# Regularised 13-moment equations: comments on the closure, the stability and the shear Knudsen layer

**Premises and units.** The gas is monatomic and dilute, and deviates to first order from a resting equilibrium of pressure $p$ and temperature $T$. Write $a=\sqrt{k_BT/m_0}$ with $m_0$ the atomic mass. Velocities are in units of $a$, density in its equilibrium value, stress in $p$, heat flux in $pa$. The time unit $\tau$ is fixed below; the length unit is $l=a\tau$. Then $f=f_0(1+\varphi)$ with $f_0=(2\pi)^{-3/2}e^{-c^2/2}$. Angle brackets on indices denote the symmetric traceless part, symmetrisation being the mean over permutations; repeated indices are summed.

**"Moments".** With $\langle\psi\rangle=\int\psi f_0\varphi\,d^3c$, linearising the central moments gives

$$\varrho=\langle1\rangle,\quad v_i=\langle c_i\rangle,\quad \theta=\tfrac13\langle c^2-3\rangle,\quad \sigma_{ij}=\langle c_{\langle i}c_{j\rangle}\rangle,\quad q_i=\tfrac12\langle(c^2-5)c_i\rangle,$$
$$m_{ijk}=\langle c_{\langle i}c_jc_{k\rangle}\rangle,\quad R_{ij}=\langle(c^2-7)c_{\langle i}c_{j\rangle}\rangle,\quad \Delta=\langle c^4-10c^2+15\rangle .$$

Here $\varrho$ and $\theta$ are the relative changes of density and temperature. The first five sets hold 13 numbers; $m,R,\Delta$ add $7+5+1$, which makes 26.

All of them sit in one generating function, $G(\mathbf s)=\langle e^{\mathbf s\cdot\mathbf c-s^2/2}\rangle$. Its terms of degree 4, for example, come from $(\mathbf s\cdot\mathbf c)^4/24-s^2(\mathbf s\cdot\mathbf c)^2/4+s^4/8$. With $x$ the cosine between $\mathbf s$ and $\mathbf c$, $x^4=\tfrac{8}{35}P_4(x)+\tfrac67(x^2-\tfrac13)+\tfrac15$, so the quadrupole part has the factor $\tfrac{c^2}{28}-\tfrac14=\tfrac{c^2-7}{28}$ and the scalar part is $(c^4-10c^2+15)s^4/120$. Degree 3 follows likewise from $x^3=\tfrac25P_3(x)+\tfrac35x$. Hence

$$G=\varrho+v_is_i+\tfrac12\theta s^2+\tfrac12\sigma_{ij}s_is_j+\tfrac15s^2q_is_i+\tfrac16m_{ijk}s_is_js_k+\tfrac1{28}s^2R_{ij}s_is_j+\tfrac1{120}\Delta s^4+\dots$$

**"For Maxwell molecules".** This means that the collision rate $F(\hat{\mathbf g}\cdot\mathbf e)$ into the direction $\mathbf e$ does not depend on the relative speed $|\mathbf g|$, $\mathbf g=\mathbf c-\mathbf c_1$. Take $F$ integrable over the sphere. After a collision $\mathbf c'=\tfrac12(\mathbf c+\mathbf c_1)+\tfrac12|\mathbf g|\mathbf e$. Multiply the collision integral by $e^{\mathbf s\cdot\mathbf c}$, integrate, and exchange the velocities before and after collision in the gain term:

$$J(\mathbf s)=\iint f f_1\int F(\hat{\mathbf g}\cdot\mathbf e)\left[e^{\mathbf s\cdot\mathbf c'}-e^{\mathbf s\cdot\mathbf c}\right]d\mathbf e\,d^3c\,d^3c_1 .$$

The integral $\int F(\hat{\mathbf g}\cdot\mathbf e)\,e^{|\mathbf g||\mathbf s|\hat{\mathbf s}\cdot\mathbf e/2}d\mathbf e$ is unchanged when $\hat{\mathbf g}$ and $\hat{\mathbf s}$ are swapped, because a reflection swaps them. After the swap the exponent is $\mathbf s_+\cdot\mathbf c+\mathbf s_-\cdot\mathbf c_1$ with $\mathbf s_\pm=\tfrac12(\mathbf s\pm|\mathbf s|\mathbf e)$. With $M(\mathbf s)=\int f e^{\mathbf s\cdot\mathbf c}d^3c=e^{s^2/2}(1+G)$,

$$J=\int F(\hat{\mathbf s}\cdot\mathbf e)\,[M(\mathbf s_+)M(\mathbf s_-)-M(\mathbf s)M(0)]\,d\mathbf e .$$

Since $s_+^2+s_-^2=s^2$, the first-order part is $e^{s^2/2}\int F\,[G(\mathbf s_+)+G(\mathbf s_-)-G(\mathbf s)-G(0)]\,d\mathbf e$.

**"Each moment relaxes alone".** Let $\hat{\mathbf s}\cdot\mathbf e=\cos\chi$, $C=\cos(\chi/2)$, $S=\sin(\chi/2)$. Then $\mathbf s_+$ has length $|\mathbf s|C$ and makes the angle $\chi/2$ with $\mathbf s$; $\mathbf s_-$ has length $|\mathbf s|S$ and makes the angle $\pi/2-\chi/2$. Averaging a spherical harmonic of order $L$ over azimuth multiplies it by $P_L$. A term of degree $N\ge1$ and order $L$ therefore decays at the rate

$$\lambda_{NL}=\int F\,[1-C^NP_L(C)-S^NP_L(S)]\,d\mathbf e .$$

Using $C^4+S^4=1-2C^2S^2$ and $C^6+S^6=1-3C^2S^2$, the brackets are:

| moment | $N,L$ | bracket$/(C^2S^2)$ | rate$/\lambda_{22}$ |
|---|---|---|---|
| $\sigma$ | 2, 2 | 3 | 1 |
| $q$ | 3, 1 | 2 | 2/3 |
| $m$ | 3, 3 | 9/2 | 3/2 |
| $R$ | 4, 2 | 7/2 | 7/6 |
| $\Delta$ | 4, 0 | 2 | 2/3 |

The angular law $F$ cancels from the ratios. Choose $\tau=1/\lambda_{22}$.

**"The moment equations".** Because $\partial/\partial s_j$ brings down $c_j-s_j$, the transformed linear Boltzmann equation is

$$\partial_tG+\left(\frac{\partial}{\partial s_j}+s_j\right)\partial_jG=-\sum_{N,L}\lambda_{NL}G_{NL}.$$

To sort it by order, use for a harmonic polynomial $H_L$ of degree $L$

$$s_jH_L=\left[\text{harmonic, degree }L+1\right]+\frac{s^2}{2L+1}\frac{\partial H_L}{\partial s_j}.$$

This holds since the Laplacian in $\mathbf s$ of $s_jH_L$ is $2\,\partial H_L/\partial s_j$, while that of $s^2\,\partial H_L/\partial s_j$ is $(4L+2)\,\partial H_L/\partial s_j$.

For the vector part of degree 3, this gives the coefficients of $s^2s_i$

$$\tfrac15\partial_tq_i+\tfrac12\partial_i\theta+\tfrac15\partial_j\sigma_{ij}+\tfrac1{10}\partial_jR_{ij}+\tfrac1{30}\partial_i\Delta=-\tfrac23\cdot\tfrac15q_i .$$

The entry $\tfrac1{10}$ is $(\tfrac25+1)\tfrac1{14}$, from $\partial(s^2H_2)/\partial s_j=2s_jH_2+s^2\partial H_2/\partial s_j$. The same sorting at degrees 0 to 3 yields

$$\partial_t\varrho+\partial_iv_i=0,\qquad \partial_tv_i+\partial_i(\varrho+\theta)+\partial_j\sigma_{ij}=0,\qquad \tfrac32\partial_t\theta+\partial_iv_i+\partial_iq_i=0,$$
$$\partial_t\sigma_{ij}+2\partial_{\langle i}v_{j\rangle}+\tfrac45\partial_{\langle i}q_{j\rangle}+\partial_km_{ijk}=-\sigma_{ij},$$
$$\partial_tq_i+\tfrac52\partial_i\theta+\partial_j\sigma_{ij}+\tfrac12\partial_jR_{ij}+\tfrac16\partial_i\Delta=-\tfrac23q_i .$$

To first order in gradients the stress equation reads $\sigma_{ij}=-2\partial_{\langle i}v_{j\rangle}$. Restoring units and comparing with Newton's law of viscosity gives $\mu=p\tau$, so $l=\mu a/p$.

The 26-moment set puts all further moments to zero. Its remaining equations are

$$\partial_tm_{ijk}+3\partial_{\langle i}\sigma_{jk\rangle}+\tfrac37\partial_{\langle i}R_{jk\rangle}=-\tfrac32m_{ijk},$$
$$\partial_tR_{ij}+\tfrac{28}5\partial_{\langle i}q_{j\rangle}+2\partial_km_{ijk}=-\tfrac76R_{ij},\qquad \partial_t\Delta+8\partial_iq_i=-\tfrac23\Delta .$$

**"Expanding about the Grad state".** The Grad state is $m=R=\Delta=0$. Put a formal factor $1/\varepsilon$ before the three right-hand sides just written, leave the 13 other equations untouched, and expand $m,R,\Delta$ in $\varepsilon$. Order $\varepsilon^{-1}$ gives the Grad state. At order $\varepsilon^0$ the time derivatives and the mutual couplings act on zero, and the gradients of $\sigma$ and $q$ remain. Setting $\varepsilon=1$ and restoring units,

$$m_{ijk}=-2\frac{\mu a^2}{p}\partial_{\langle i}\sigma_{jk\rangle},\qquad R_{ij}=-\frac{24}5\frac{\mu a^2}{p}\partial_{\langle i}q_{j\rangle},\qquad \Delta=-12\frac{\mu a^2}{p}\partial_iq_i .$$

The ordering in $\varepsilon$ is a premise of the closure: the table shows that the rates themselves are not widely separated.

**"Stable at all wavelengths".** In a periodic box define the positive quantity

$$E=\tfrac12\int\left(\varrho^2+v^2+\tfrac32\theta^2+\tfrac12\sigma_{ij}\sigma_{ij}+\tfrac25q^2\right)d^3x .$$

Multiply the five equations by $\varrho$, $v_i$, $\theta$, $\tfrac12\sigma_{ij}$ and $\tfrac25q_i$ and add. The couplings among the 13 fields combine into divergences, such as $\sigma_{ij}\partial_jv_i+v_i\partial_j\sigma_{ij}$, and integrate to zero. Integrating the closure terms by parts leaves

$$\frac{dE}{dt}=-\int\left[\tfrac12\sigma_{ij}\sigma_{ij}+\tfrac4{15}q^2+|\partial_{\langle i}\sigma_{jk\rangle}|^2+\tfrac{24}{25}|\partial_{\langle i}q_{j\rangle}|^2+\tfrac45(\partial_iq_i)^2\right]d^3x\le0 .$$

A plane wave with real wave vector fits a suitable box. If it grew in time, $E$ would exceed its initial value, so no wavelength is unstable.

**"Shear Knudsen layer".** Let a substrate fill $y<0$ and let the steady shear fields $v_x,\sigma_{xy},q_x$ depend on $y$. Reflection symmetry in $x$ separates them from the fields even in $x$. Momentum balance gives $\sigma_{xy}'=0$, hence $m_{xyy}=0$. Since $\partial_{\langle x}q_{y\rangle}=\tfrac12q_x'$, the closure gives $R_{xy}=-\tfrac{12}5q_x'$, and the heat-flux equation becomes

$$\tfrac65q_x''=\tfrac23q_x .$$

The solution bounded for $y\to\infty$, in ordinary units, is

$$q_x=A\exp\left(-\frac{\sqrt5\,y}{3l}\right),\qquad l=\frac{\mu a}{p}.$$

The stress equation $v_x'+\tfrac25q_x'=-\sigma_{xy}$ then integrates to

$$v_x=v_0-\frac{\sigma_{xy}}{\mu}y-\frac25\frac{q_x}{p}.$$

The velocity thus carries the same layer on top of its linear profile. In the Grad state $R_{xy}=0$ would force $q_x=0$ and remove the layer. The amplitude $A$ is left to the boundary conditions.

The plot below shows this velocity profile at fixed $v_0$ and $\sigma_{xy}$ for three amplitudes, chosen for illustration. Near the substrate the layer bends the profile to either side of the straight line, depending on the sign of $A$; farther out the three curves merge.

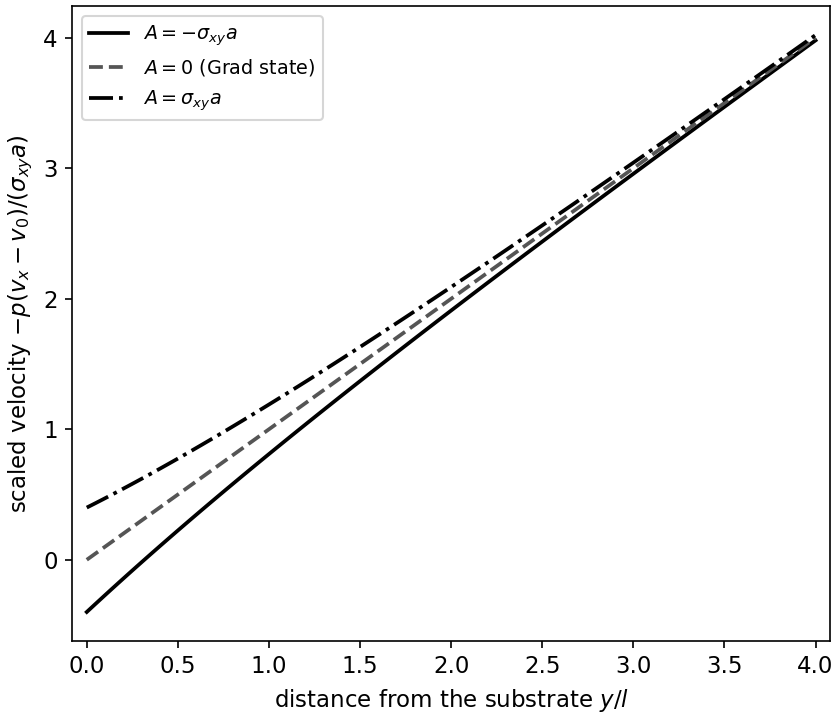

**Magnesium vapour near a condensing substrate.** Model the vapour as Maxwell molecules of mass 24.305 amu at 750 K and 10 Pa, with an assumed viscosity of 30.0 µPa s. Let it drift slowly along the substrate while condensing weakly. The drift towards the surface is then a first-order $v_y$, whose products with the shear fields are of second order, so the layer above applies. The numbers are

$$a=507\ \text{m/s},\qquad l=1.52\ \text{mm},\qquad \frac{3l}{\sqrt5}=2.04\ \text{mm}.$$

In this model the layer part of the tangential velocity falls to 1 percent of its value at the substrate over a distance of 9.39 mm.